\section*{How long does a thin metal film last under molten solder?}

A metal film of uniform thickness $h$ and density $\rho$ covers a pad of area $A$. Molten solder of volume $V$ lies on it, and the film dissolves into the solder from its upper face. Let $C$ be the mass of dissolved film metal per volume of liquid. It starts at $C_0$, and the liquid is saturated at $C_s>C_0$. The rate constant $k$ has the unit of a speed, and $\ln$ is the natural logarithm.

These premises hold throughout:
\begin{itemize}
\item Temperature, $V$, $A$, $\rho$, $k$ and $C_s$ are constant.
\item The liquid is stirred well enough to have one concentration $C$ at each instant.
\item The film stays flat and closed until it is gone, and no metal leaves it by its rim or its lower face.
\item No compound forms, so metal that leaves the film is found in the liquid.
\end{itemize}

The result to be derived is the survival time
\begin{equation}
t_{\mathrm{f}}=-\frac{V}{kA}\,\ln\!\left[1-\frac{\rho hA}{V(C_s-C_0)}\right],
\qquad h<h^{*}=\frac{V(C_s-C_0)}{\rho A}.
\label{eq:result}
\end{equation}
If $h\ge h^{*}$, the film is still there at every finite time.

Two combinations will shorten the work:
\begin{equation}
\tau=\frac{V}{kA},\qquad \varphi=\frac{h}{h^{*}}=\frac{\rho hA}{V(C_s-C_0)} .
\label{eq:short}
\end{equation}
The time $\tau$ sets the pace at which the liquid fills. The number $\varphi$ compares the metal in the film, $\rho hA$, with the room left in the liquid, $V(C_s-C_0)$.

\section*{Route 1: follow the receding surface}

This route starts from a law for the net flux. The mass leaving the film per area and time is proportional to the undersaturation:
\begin{equation}
j=k\,(C_s-C).
\label{eq:flux}
\end{equation}

Let $x(t)$ be the thickness removed so far, with $x(0)=0$. Removing a slice $\mathrm{d}x$ releases the mass $\rho A\,\mathrm{d}x$, so $j=\rho\,\mathrm{d}x/\mathrm{d}t$.

\textbf{Predict.} The flux law contains $C$, which changes with time. Which conservation law turns $C$ into a function of $x$?

\textbf{Answer.} The conservation of the film metal. The mass $\rho Ax$ that has left the film is the mass $V(C-C_0)$ that the liquid has gained, so
\begin{equation}
C=C_0+\frac{\rho A}{V}\,x .
\label{eq:balance}
\end{equation}

Put this into the flux law and divide by $\rho$:
\begin{equation}
\frac{\mathrm{d}x}{\mathrm{d}t}
=\frac{k}{\rho}\left(C_s-C_0-\frac{\rho A}{V}x\right)
=\frac{kA}{V}\left[\frac{V(C_s-C_0)}{\rho A}-x\right]
=\frac{h^{*}-x}{\tau}.
\label{eq:ode}
\end{equation}
The thickness $h^{*}$ has appeared by itself: it is the removed thickness at which the liquid is saturated and the surface stops.

\textbf{Predict.} Does the second half of the film take as long as the first?

\textbf{Answer.} It takes longer. The speed $(h^{*}-x)/\tau$ falls as $x$ grows, so each slice needs more time than the slice before it.

For $h<h^{*}$ the speed is positive all the way from $x=0$ to $x=h$. Separate the variables and add up the times of all slices:
\begin{equation}
t_{\mathrm{f}}=\tau\int_0^{h}\frac{\mathrm{d}x}{h^{*}-x}
=\tau\,\bigl[-\ln(h^{*}-x)\bigr]_0^{h}
=-\tau\ln\!\left(1-\frac{h}{h^{*}}\right).
\label{eq:route1}
\end{equation}
With the definitions of $\tau$ and $h^{*}$ this is \eqref{eq:result}.

\textbf{Predict.} What happens to the integral when the film is as thick as $h^{*}$?

\textbf{Answer.} The time needed to remove a thickness $x$ is $-\tau\ln(1-x/h^{*})$. It grows without bound as $x$ approaches $h^{*}$. Solved for $x$, the same relation reads
\begin{equation}
x(t)=h^{*}\left(1-e^{-t/\tau}\right),
\label{eq:xt}
\end{equation}
which stays below $h^{*}$ at every finite time. A film with $h>h^{*}$ therefore keeps a remainder that tends to $h-h^{*}$. A film with $h=h^{*}$ thins towards zero but does not reach it in finite time.

\section*{Route 2: count atoms that leave and return}

This route uses no net flux law and no differential equation for the film. It treats dissolution as traffic in both directions and asks where each atom is at time $t$. Let $m$ be the mass of one atom of the film metal. The liquid then holds $N=VC/m$ such atoms. It starts with $N_0=VC_0/m$ and would hold $N_s=VC_s/m$ at saturation. All counts below are mean counts.

Two rules govern the traffic:
\begin{itemize}
\item \emph{Capture.} Each dissolved atom has the same chance per time, $w$, of being caught by the film, whatever its past. The constant $k$ is now defined by the one-way return flux, which is $kC$ in mass per area and time.
\item \emph{Emission.} The film emits atoms at a mean rate $J$ that does not depend on what the liquid contains.
\end{itemize}

The return flux fixes $w$. The number caught per time is $kCA/m$, and it must equal $wN=wVC/m$. Hence
\begin{equation}
w=\frac{kA}{V}=\frac{1}{\tau}.
\label{eq:w}
\end{equation}

\textbf{Predict.} The emission rate $J$ has not been given. Which state of the liquid reveals it?

\textbf{Answer.} The saturated state. There the two directions balance, so $J=wN_s$. Since $J$ does not depend on the liquid, this value holds at every concentration:
\begin{equation}
J=\frac{N_s}{\tau}.
\label{eq:J}
\end{equation}

Next, find the chance that an atom which is in the liquid now has not been caught after a time $t$. Cut $t$ into $n$ equal steps. For large $n$ the chance of escaping capture in one step is $1-t/(n\tau)$, up to terms that vanish faster than $1/n$ and do not affect the limit. The steps are independent, so the chances multiply:
\begin{equation}
P(t)=\lim_{n\to\infty}\left(1-\frac{t}{n\tau}\right)^{n}=e^{-t/\tau}.
\label{eq:P}
\end{equation}

\textbf{Predict.} Into which groups should the dissolved atoms be sorted so that $P$ gives the whole count?

\textbf{Answer.} By their time of entry. The $N_0$ atoms present at the start have had the full time $t$ to be caught. The $J\,\mathrm{d}s$ atoms emitted between $s$ and $s+\mathrm{d}s$ have had the time $t-s$. An atom that was caught and emitted again counts as a new entry, so no atom is counted twice. The sum is
\begin{equation}
N(t)=N_0e^{-t/\tau}+\int_0^{t}J\,e^{-(t-s)/\tau}\,\mathrm{d}s
=N_0e^{-t/\tau}+J\tau\left(1-e^{-t/\tau}\right).
\label{eq:N}
\end{equation}

With $J\tau=N_s$, the film has lost
\begin{equation}
N(t)-N_0=(N_s-N_0)\left(1-e^{-t/\tau}\right)
\label{eq:loss}
\end{equation}
atoms by the time $t$. It held $\rho hA/m$ atoms at the start. The film is gone when the loss equals this stock:
\begin{equation}
\frac{V(C_s-C_0)}{m}\left(1-e^{-t_{\mathrm{f}}/\tau}\right)=\frac{\rho hA}{m}.
\label{eq:stock}
\end{equation}
The atomic mass cancels. What remains is $1-e^{-t_{\mathrm{f}}/\tau}=\varphi$, so
\begin{equation}
t_{\mathrm{f}}=-\tau\ln(1-\varphi),
\label{eq:route2}
\end{equation}
which is \eqref{eq:result} again. The left side of $1-e^{-t_{\mathrm{f}}/\tau}=\varphi$ is below 1 at every finite time. For $\varphi\ge1$ there is thus no finite solution, and the film survives.

\section*{What each route assumes}

Both routes use the premises listed at the beginning. They differ in what they add.

\textbf{Route 1} adds the net flux law \eqref{eq:flux}. It says nothing about atoms that return, and it leaves the origin of $k$ open. For example, let the liquid at the film surface be saturated, and let a still layer of thickness $\delta$ separate it from the stirred liquid. Steady diffusion with coefficient $D$ gives a straight concentration profile and the flux $D(C_s-C)/\delta$. If the metal stored in the layer is left out of the balance, Route 1 applies with $k=D/\delta$.

\textbf{Route 2} adds three statements about single atoms: capture without memory, emission independent of the liquid, and balance of the two at saturation. It also replaces counts by their means. In return it yields the net flux law instead of presupposing it. The emitted flux is $Jm/A=kC_s$, the returning flux is $kC$, and their difference is $k(C_s-C)$.

\section*{Put numbers in}

Take a model of an immersion gold finish under a Sn-Ag-Cu ball. The film is 0.1~$\mu$m thick, the pad is a disc of diameter 250~$\mu$m, and the ball has a diameter of 300~$\mu$m before it melts. Four parameters are assumed: $\rho=$~19~g/cm$^3$, $k=$~10~$\mu$m/s, $C_s=$~2~g/cm$^3$ and $C_0=$~0.2~g/cm$^3$. The times and thicknesses below are therefore the model's.

The solder enters through $L=V/A$, the height it would have as a flat layer on the pad. In these terms $\tau=L/k$ and $h^{*}=L(C_s-C_0)/\rho$. For the ball, $L=$~288~$\mu$m, $\tau=$~28.8~s and $h^{*}=$~27.3~$\mu$m. The film fills a fraction $\varphi=$~0.00367 of the room in the liquid, and it lasts
\begin{equation}
t_{\mathrm{f}}=\text{0.106~s}.
\end{equation}

\textbf{Predict.} Which simpler formula comes close to this value when $\varphi$ is small?

\textbf{Answer.} Thickness divided by initial speed. Expanding the logarithm for $0<\varphi<1$ gives
\begin{equation}
t_{\mathrm{f}}=\frac{\rho h}{k(C_s-C_0)}\left(1+\frac{\varphi}{2}+\frac{\varphi^{2}}{3}+\dots\right).
\label{eq:series}
\end{equation}
The factor in front does not contain $V$ or $A$. All terms in the bracket are positive, so the factor is a lower bound. For the ball, the full time exceeds it by 0.18\,\%.

Now replace the ball by a flat solder coat that covers the same pad, with the same assumed parameters.

\textbf{Predict.} The film is unchanged. Does a thinner coat make it last longer or shorter?

\textbf{Answer.} Longer, because less liquid fills up sooner. In \eqref{eq:series} a smaller $L$ raises $\varphi$ and leaves the factor in front as it was.

\begin{center}
\begin{tabular}{lccc}
Solder & $L$ ($\mu$m) & $\varphi$ & Fate of the film\\
\hline
Ball & 288 & 0.00367 & gone after 0.106 s\\
Coat 1 & 1.2 & 0.880 & gone after 0.254 s\\
Coat 2 & 0.8 & 1.32 & survives; 24.2 nm remain\\
\end{tabular}
\end{center}

The remainder under coat 2 is the limit $h-h^{*}$ at long times. The border between the two fates lies at $\varphi=1$, which means $L=\rho h/(C_s-C_0)=$~1.06~$\mu$m.

All three curves start with the same slope, but the thinner the solder, the sooner its curve flattens. They show the remaining thickness $h-x$ against time under the ball and the two coats, for $h=$~0.1~$\mu$m, $k=$~10~$\mu$m/s, $\rho=$~19~g/cm$^3$, $C_s=$~2~g/cm$^3$ and $C_0=$~0.2~g/cm$^3$. Under the ball the film thins almost along a straight line to zero, under coat 1 it reaches zero later, and under coat 2 it levels off at the remainder $h-h^{*}$.

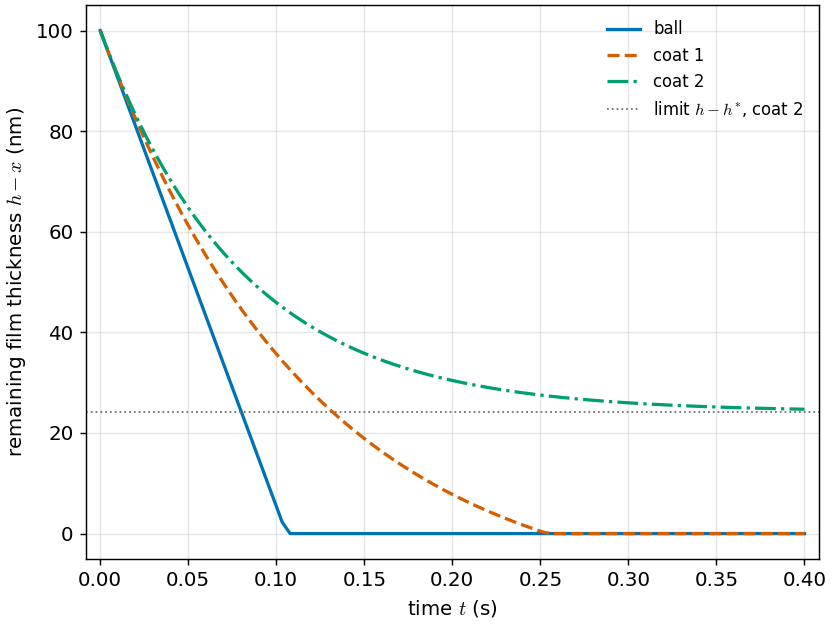

\section*{Check yourself}

\textbf{1.} Under coat 1, when is half of the film gone?

\emph{Solution.} Put $x=h/2$ into $t=-\tau\ln(1-x/h^{*})$. This gives 0.0695~s. The second half takes another 0.185~s.

\textbf{2.} The solder of coat 1 may carry more film metal from the start. From which $C_0$ on does the film survive?

\emph{Solution.} Survival requires $h\ge L(C_s-C_0)/\rho$. Solved for the initial concentration, this is
\begin{equation}
C_0\ge C_s-\frac{\rho h}{L}=\text{0.417~g/cm$^3$}.
\end{equation}

\textbf{3.} Stirring doubles $k$ and changes nothing else. What happens to $t_{\mathrm{f}}$ and to $h^{*}$?

\emph{Solution.} The survival time is halved, because $k$ enters \eqref{eq:result} through the factor $V/(kA)$ alone. The thickness $h^{*}$ does not contain $k$ and stays the same. Faster stirring brings the end state sooner but does not decide whether the film survives.